A solid of relative permittivity 4 contains equal, empty spherical pores on a simple cubic lattice, filling a volume fraction $f$. Averaging the displacement over both materials gives, exactly,

$$\varepsilon_{\rm eff}=4-3fg,$$

where $g$ is the mean field in the pores divided by the overall mean field. An approximation for $\varepsilon_{\rm eff}$ is therefore a choice of $g$. Panel (a) shows the choices, panel (b) what they cost.

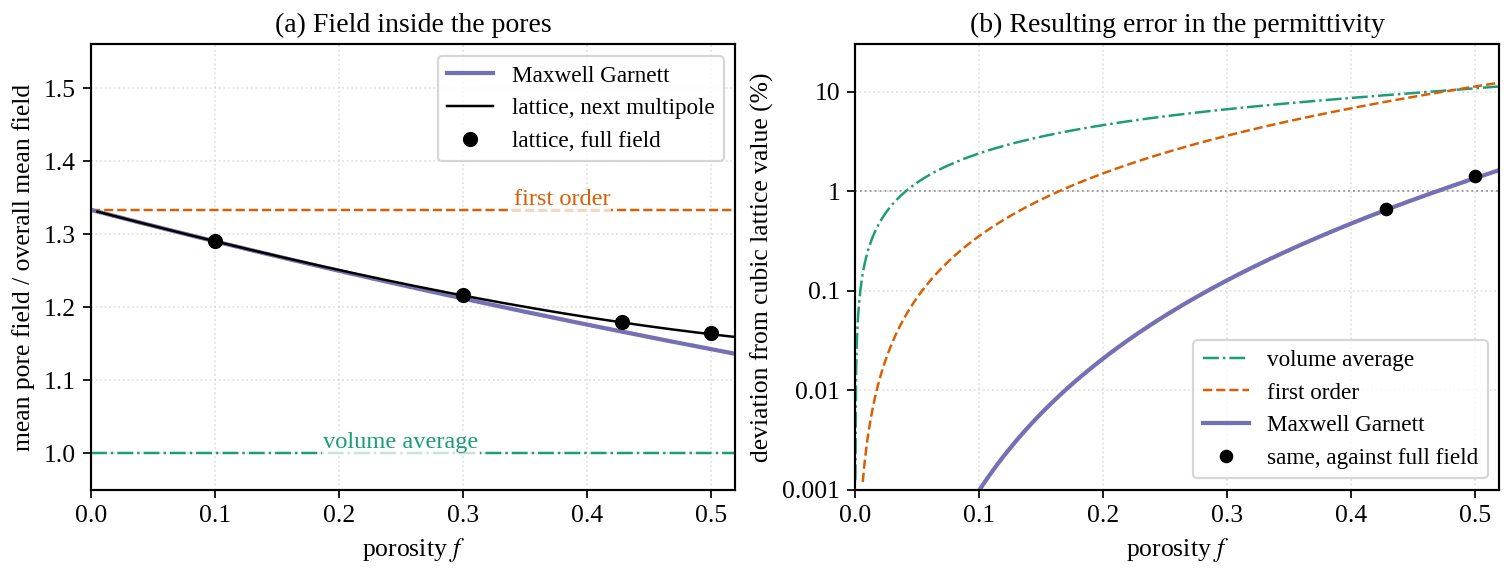

**Setting $g$.** The volume average gives pores and solid the same field, so $g=1$. Electrostatics gives an isolated spherical pore $3\cdot4/(1+2\cdot4)=4/3$ of the field applied to it. The first-order rule takes that applied field to be the overall mean, which fixes $g$ at the orange line.

Maxwell Garnett instead treats each pore as alone in the mean field of the *solid*, $E_h$. The overall mean is then $(1-f)E_h+f\,\tfrac43E_h=(1+f/3)E_h$, so

$$g=\frac{4/3}{1+f/3}.$$

This is the falling blue curve: as pores are added, their strong fields raise the average against which each one is measured.

**From field to permittivity.** An error $\Delta g$ shifts $\varepsilon_{\rm eff}$ by $3f\,\Delta g$. At $f=0.5$, the black point in (a) lies about 0.02 above the blue curve. The shift is 0.03 on a permittivity of about 2.25, or roughly 1.3%; compare the last point in (b).

The same rule locates the crossing of the teal and orange curves in (b). One method overestimates the permittivity and the other underestimates it, so their errors are equal in size where the black curve in (a) runs midway between the two horizontal lines.

**What each refinement buys.** At small $f$, the volume average has a constant $\Delta g$, so its permittivity error grows as $f$. The first-order rule has $\Delta g\propto f$, giving $f^2$. Doubling the porosity from 0.1 to 0.2 should thus multiply these errors by about 2 and 4.

For Maxwell Garnett, follow what it omits. On a cubic lattice, the first neglected multipole that feeds back on the dipoles is the octupole. With pore radius $a$ and lattice spacing $d$, a dipole induces octupoles in its neighbours with relative strength $(a/d)^5$, and their action back on the dipoles costs another $(a/d)^5$. Since $f\propto(a/d)^3$,

$$\Delta g\propto(a/d)^{10}\propto f^{10/3},$$

and the permittivity error grows as $f^{13/3}$.

The thin black curve in (a) includes this feedback and is the reference for all curves in (b). The blue curve there therefore displays the omitted term: doubling $f$ from 0.1 to 0.2 lifts it about $2^{13/3}\approx20$ times.

The independent test is the black points, which use a full solution of the field equations. At $f=0.429$ and $0.50$ the errors are 0.67% of 2.48 and 1.4% of 2.25, or 0.017 and 0.032. Their ratio is about 1.9, as is $(0.50/0.429)^{13/3}$. These small errors belong to this ordered lattice and this contrast; random or connected pores need their own test.